# Lift-off under a continuous film: how long the remover takes to reach the centre

**Premises and conventions.** An infinitely long resist strip of thickness $h$ and width $2L$ lies between a substrate and a continuous film. Both are rigid, impermeable and inert, so the remover enters through the two open side edges. The coordinate $x$ runs inward from one edge, and the time $t$ is counted from first contact with the remover. Liquid fills $0<x<X(t)$, with $X(0)=0$, and solid resist lies beyond the front $X$. The other half of the strip is the mirror image. The density of the solid resist is $\rho$, and $c(x,t)$ is the mass of dissolved polymer per volume of solution.

1. The liquid has two components, polymer and remover. Their volumes add, and a unit mass of polymer occupies the volume $1/\rho$ in solution as it does in the solid.
2. The remover does not enter the solid, so the front is sharp. The concentration is uniform across the height of the gap, and no flow is driven from outside.
3. Relative to the volume-averaged motion of the liquid, the polymer obeys Fick's law with a constant coefficient $D$.
4. The liquid is saturated at the front: $c(X,t)=c_s$, with $0<c_s<\rho$.
5. The edge is washed clean: $c(0,t)=0$.

The film counts as released when the two fronts meet, at $X=L$. Two ratios recur:

$$\varphi=\frac{c_s}{\rho},\qquad S=\frac{c_s}{\rho-c_s}=\frac{\varphi}{1-\varphi}.$$

## Problem 1. Why the front carries $\rho-c_s$, and why the liquid stays at rest

*Remover has to move inward to replace the dissolved resist. Show that this produces no net flow, and find the equation of motion of the front.*

**Solution.** Let $c_w$ be the mass of remover per volume of solution and $\rho_w$ the density of pure remover. Premise 1 reads

$$\frac{c}{\rho}+\frac{c_w}{\rho_w}=1.$$

Let $j$ and $j_w$ be the mass fluxes of polymer and remover, positive inward. The volume-averaged velocity is $v=j/\rho+j_w/\rho_w$. Divide the conservation laws $\partial_t c=-\partial_x j$ and $\partial_t c_w=-\partial_x j_w$ by $\rho$ and $\rho_w$ and add them. The left side is the time derivative of a constant, so $\partial_x v=0$. The value of $v$ at the front therefore holds throughout the gap.

When the front advances by $dX$, a slice of solid becomes saturated solution. Its polymer content falls from $\rho$ to $c_s$, and the difference leaves toward the edge. Its remover content rises from zero to $\rho_w(1-\varphi)$, and this amount arrives from the edge. At the front, with a dot for the time derivative,

$$j=-(\rho-c_s)\dot X,\qquad j_w=\rho_w(1-\varphi)\dot X .$$

The two volume fluxes are $-(1-\varphi)\dot X$ and $+(1-\varphi)\dot X$. They cancel, so $v=0$. The polymer flux $j=cv-D\,\partial_x c$ reduces to its diffusive part, which gives

$$\partial_t c=D\,\partial_x^2c\qquad(0<x<X), \tag{1}$$

$$(\rho-c_s)\,\dot X=D\,\partial_x c\,\big|_{x=X}. \tag{2}$$

The factor $\rho-c_s$ appears because the share $c_s$ of the slice dissolves in place and need not be carried off. Penetration of the remover and escape of the polymer are one interdiffusion process with one coefficient $D$. The thickness $h$ has dropped out, since the amount to be removed and the cross-section of the escape path are both proportional to it.

## Problem 2. Where the square root of time comes from

*Solve equations (1) and (2) with premises 4 and 5.*

**Solution.** Until the fronts meet, solid resist separates the two liquid regions, so $L$ does not enter the motion of either front. The equations and boundary conditions are unchanged under $x\to\lambda x$, $X\to\lambda X$, $t\to\lambda^2t$. We look for the solution that shares this invariance:

$$c=c_s f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}},\qquad X=2b\sqrt{Dt}. \tag{3}$$

The front sits at the fixed value $\eta=b$, where $b$ is a positive number still to be found. Equation (1) becomes $f''+2\eta f'=0$, so $f'$ is proportional to $e^{-\eta^2}$. With

$$\operatorname{erf}\eta=\frac{2}{\sqrt\pi}\int_0^\eta e^{-s^2}\,ds$$

and the conditions $f(0)=0$ and $f(b)=1$, the profile is

$$c(x,t)=c_s\,\frac{\operatorname{erf}\eta}{\operatorname{erf}b}. \tag{4}$$

The two sides of equation (2) are now

$$(\rho-c_s)\,b\sqrt{\frac Dt}\qquad\text{and}\qquad \frac{c_s\,e^{-b^2}}{\sqrt\pi\,\operatorname{erf}b}\sqrt{\frac Dt}.$$

Both vary as $t^{-1/2}$, so one choice of $b$ satisfies the front condition at every instant:

$$\boxed{\sqrt\pi\,b\,e^{b^2}\operatorname{erf}b=\frac{c_s}{\rho-c_s}} \tag{5}$$

The front slows down because the fixed concentration difference $c_s$ is spread over a growing distance $X$.

## Problem 3. Whether equation (5) fixes one clearing time

*Show that equation (5) has a single positive root. Find the clearing time and its form for $c_s\ll\rho$.*

**Solution.** The function $G(b)=e^{b^2}\operatorname{erf}b$ obeys $G'=2bG+2/\sqrt\pi$ with $G(0)=0$. Insert a series in odd powers of $b$. The first coefficient is $2/\sqrt\pi$, and the coefficient of $b^{2n+1}$ is $2/(2n+1)$ times the one before it. With $u=2b^2$ and $(2n+1)!!=1\cdot3\cdots(2n+1)$, equation (5) becomes

$$S=\sum_{n=0}^\infty\frac{u^{n+1}}{(2n+1)!!}=u+\frac{u^2}{3}+\frac{u^3}{15}+\dots \tag{6}$$

Every coefficient is positive, so the sum rises steadily from zero to infinity with $u$. Each $S>0$ therefore has one positive root $b$, which grows with $S$. Setting $X=L$ in equation (3) gives the clearing time

$$\boxed{t_c=\frac{L^2}{4b^2D}} \tag{7}$$

At any solubility allowed by premise 4, doubling the width multiplies this time by four.

For small $S$, insert $u=S+a_2S^2+a_3S^3+\dots$ into equation (6). The second order gives $a_2=-1/3$. The third gives $a_3+2a_2/3+1/15=0$, so $a_3=7/45$. The reciprocal is

$$\frac1u=\frac1S+\frac13-\frac{2S}{45}+O(S^2).$$

Now use $t_c=L^2/(2Du)$ and $1/S=1/\varphi-1$:

$$t_c=t_0\left[1-\frac{2\varphi}{3}-\frac{2\varphi^2}{45}+O(\varphi^3)\right],\qquad \boxed{t_0=\frac{\rho L^2}{2Dc_s}} \tag{8}$$

For $c_s\ll\rho$ the clearing time tends to $t_0$. This is longer than the diffusion time $L^2/(2D)$ by the factor $\rho/c_s$, which is the number of gap volumes of saturated solution needed to hold the resist.

## Problem 4. On which side the dilute formula errs, and by how much

*Bound $t_c/t_0$ for every $0<\varphi<1$ without using a series.*

**Solution.** Take the first moment of the dissolved polymer about the edge,

$$m(t)=\int_0^X x\,c\,dx .$$

Differentiate it, including the moving upper limit, then use equation (1) and integrate by parts:

$$\dot m=c_sX\dot X+D\,\big[x\,\partial_xc-c\big]_0^X .$$

By equation (2) and premises 4 and 5, the last term equals $(\rho-c_s)X\dot X-Dc_s$. Hence $\dot m=\rho X\dot X-Dc_s$. Integration from the start, where $m=0$, to the clearing time gives

$$t_c=t_0-\frac{m(t_c)}{Dc_s}. \tag{9}$$

The dilute formula thus amounts to leaving out the polymer that is still in the gap when the fronts meet.

The profile (4) is increasing and concave. At $t_c$ it lies above its chord and below its end value, so $c_sx/L<c<c_s$ for $0<x<L$. Multiply by $x$ and integrate to obtain $c_sL^2/3<m(t_c)<c_sL^2/2$. Equation (9) then gives

$$1-\varphi<\frac{t_c}{t_0}<1-\frac{2\varphi}{3}. \tag{10}$$

Under premises 1 to 5, $t_0$ overestimates the clearing time, by less than $\varphi\,t_0$. The table compares the bounds with $t_c/t_0=\varphi/(2b^2)$, computed from the root of equation (5).

| $\varphi$ | $b$ | lower bound | $t_c/t_0$ | upper bound |
|---|---|---|---|---|
| 0.02 | 0.1007 | 0.98000 | 0.98665 | 0.98667 |
| 0.1 | 0.2315 | 0.90000 | 0.93286 | 0.93333 |
| 0.3 | 0.4344 | 0.70000 | 0.79506 | 0.80000 |
| 0.6 | 0.7232 | 0.40000 | 0.57358 | 0.60000 |

As $\varphi\to0$, $b$ tends to zero and the profile (4) tends to the straight line $c_sx/X$, a solution of the steady diffusion equation. At the same time $\rho-c_s$ tends to $\rho$. Problems 5 and 6 take these two simplifications as their premise, called the *quasi-steady limit*.

Compared with the dilute value $t_0$, the exact clearing time is shorter at every solubility, as the plot of $t_c/t_0=\varphi/(2b^2)$ between the two bounds of equation (10) shows. The ratio depends on $\varphi$ alone and follows the upper bound closely, lying only 0.026 below it at $\varphi$ = 0.6. It bends away at higher solubility and drops toward zero as $\varphi\to1$.

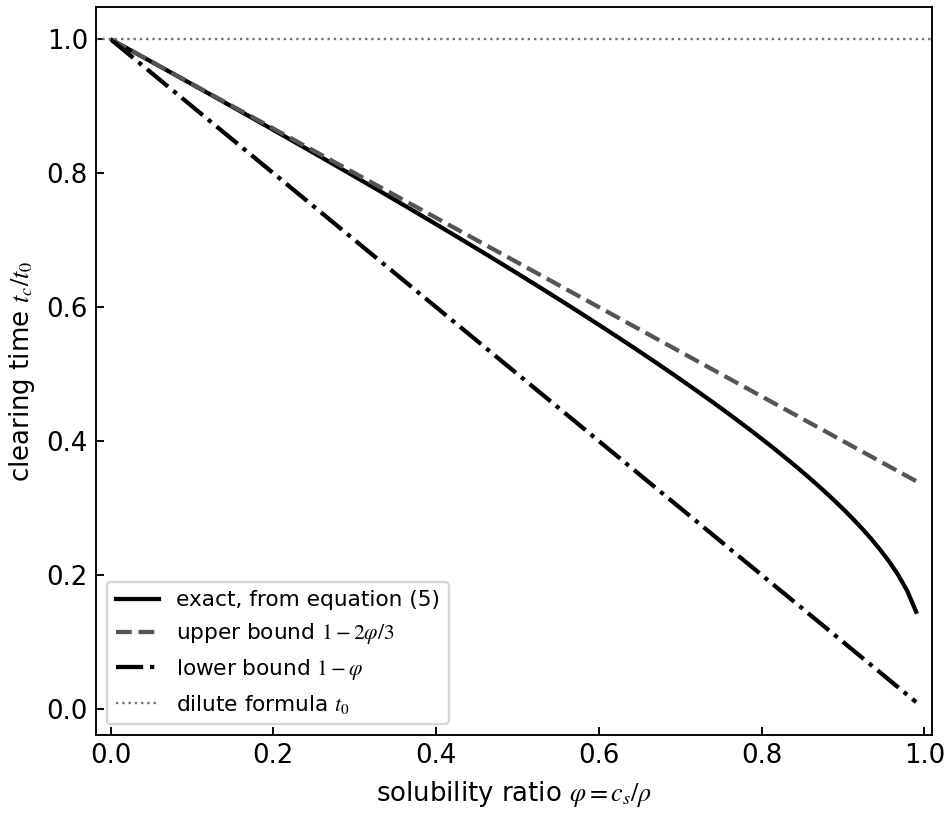

## Problem 5. What "saturated" and "washed clean" demand

*In the quasi-steady limit, replace premises 4 and 5 by finite transfer rates. Let the front release the mass flux $k_f(c_s-c_X)$ and let the bath take up the flux $k_ec_0$. Here $c_X$ and $c_0$ are the concentrations at the front and at the edge, and $k_f$ and $k_e$ are constant velocities. Find the clearing time.*

**Solution.** In a steady profile the same outward flux $J$ crosses the front, the gap and the edge:

$$J=k_f(c_s-c_X)=\frac DX\,(c_X-c_0)=k_ec_0 .$$

The three concentration drops add up to $c_s$. With $1/K=1/k_f+1/k_e$,

$$J=\frac{c_s}{X/D+1/K}.$$

The front obeys $\rho\dot X=J$, so it reaches the centre after

$$t_K=\frac{\rho}{c_s}\int_0^L\left(\frac XD+\frac1K\right)dX=t_0\left(1+\frac{\ell}{L}\right),\qquad \ell=\frac{2D}{K}. \tag{11}$$

Premises 4 and 5 correspond to $L\gg\ell$, and this is the sense in which a strip is *wide*. For $L\ll\ell$ the time tends to $\rho L/(c_sK)$, which is linear in the width and independent of $D$.

## Problem 6. When a pad counts as a strip

*Restore premises 4 and 5. In the quasi-steady limit, find the clearing time $t_p$ of a rectangular pad of width $2L$ and length $2M\ge2L$, open on all four sides.*

**Solution.** The front changes shape as it moves, but a time integral removes the need to follow it. Let $\tau(\mathbf r)$ be the time at which the front passes the point $\mathbf r$ in the plane of the pad, and take the front to be piecewise smooth. Its normal points along $\nabla\tau$ and its speed is $1/|\nabla\tau|$. The front condition becomes $D\,\nabla c\cdot\nabla\tau=\rho$, while $\nabla^2c=0$ in the liquid. In the cleared region define

$$w(\mathbf r,t)=\int_{\tau(\mathbf r)}^{t}(c_s-c)\,dt' .$$

The integrand vanishes at the lower limit, so $\nabla w=-\int_\tau^t\nabla c\,dt'$. A second derivative picks up a term from that limit:

$$\nabla^2w=\nabla c\cdot\nabla\tau\,\big|_{t'=\tau}=\frac{\rho}{D}.$$

On the rim of the pad $w=c_st$. Inside, $w\ge0$ because $c\le c_s$, and both $w$ and $\nabla w$ vanish on the front. At $t=t_p$ the cleared region is the whole pad, so

$$w=c_st_p-\frac{\rho}{D}\,\psi,\qquad \nabla^2\psi=-1,\qquad \psi=0\ \text{on the rim}.$$

At the last point to clear, $w$ takes its least value, zero. Therefore

$$t_p=\frac{\rho\,\psi_{\max}}{Dc_s}. \tag{12}$$

Measure $y$ across the pad and $z$ along it, both from the centre. For the infinite strip $\psi=(L^2-y^2)/2$, and equation (12) returns $t_0$. For the rectangle, expand this parabola in $\cos q_ny$ with $q_n=(2n+1)\pi/(2L)$, and subtract the harmonic function that cancels it at $z=\pm M$:

$$\psi=\frac{L^2-y^2}{2}-\frac{16L^2}{\pi^3}\sum_{n=0}^\infty\frac{(-1)^n\cos q_ny\,\cosh q_nz}{(2n+1)^3\cosh q_nM}.$$

The derivative $\partial_y\psi$ is harmonic, vanishes on $y=0$ and on $z=\pm M$, and is negative on $y=L$. By the maximum principle $\psi$ falls with $|y|$, and by the same argument it falls with $|z|$. Its maximum is at the centre, so

$$t_p=g\,t_0,\qquad g=1-\frac{32}{\pi^3}\sum_{n=0}^\infty\frac{(-1)^n}{(2n+1)^3\cosh q_nM}. \tag{13}$$

The terms alternate and decrease in size, so the sum is positive and $g<1$. The strip time is an upper bound for the rectangle, and the gap between them closes exponentially as $M/L$ grows.

## Problem 7. PMGI under a wide titanium pad in alkaline remover

*A titanium pad 200 µm wide and 1000 µm long rests on a layer of poly(methylglutarimide), PMGI, whose edges are open to an alkaline remover. Treat this as a model system obeying premises 1 to 5, with the pad as the rigid, impermeable, inert film. The assumed parameters are $\rho$ = 1200 kg/m³, $c_s$ = 60 kg/m³ and $D$ = 5 × 10⁻¹¹ m²/s. The results belong to this model and are not measured properties of PMGI.*

*(a) Find the release time of a strip of this width, and compare it with the dilute formula. (b) Find the effect of the two ends. (c) Find the effect of an assumed finite transfer velocity $K$ = 10 µm/s. (d) Decide how the pad can be released within 600 s.*

**Solution.** (a) The ratios are $\varphi$ = 0.0500 and $S$ = 0.0526. Equation (5) has the root $b$ = 0.1608. With the half-width $L$ = 100 µm, equation (7) gives

$t_c$ = **1933 s**.

The dilute formula (8) gives $t_0$ = 2000 s, which exceeds $t_c$ by 3.5 %. Without any root finding, equation (10) places $t_c$ between 1900 s and 1933 s. Neither the PMGI thickness nor the titanium thickness enters. The fronts cover the first half of their path in a quarter of the time, 483 s, and the second half takes the remaining 1450 s.

(b) In the quasi-steady limit, equation (13) with $M/L$ = 5.0 gives $g$ = 0.9992. The ends shorten the time by 0.080 %, which is less than the correction for finite solubility found in (a). A square pad of the same width has $g$ = 0.589 and clears in 1179 s, to be compared with $t_0$.

(c) The assumed $K$ gives $\ell$ = 10 µm. By equation (11), the quasi-steady time of the strip rises by 10 %, from $t_0$ to 2200 s. Since $\ell<L$, diffusion along the gap accounts for the larger part of this time.

(d) Return to premises 1 to 5. By equation (3), the widest strip that clears within a time $t_b$ has the width

$$2L_{\max}=4b\sqrt{Dt_b}.$$

For $t_b$ = 600 s this is 111 µm, less than the width of the pad and more than half of it. Open a slot through the titanium and the PMGI along the long centre line, and let it be washed clean like the outer edges. It divides the pad into two strips, each of half-width below $L/2$. By equation (7) they clear in less than $t_c/4$ = 483 s, so one slot releases the model pad within the allowed time.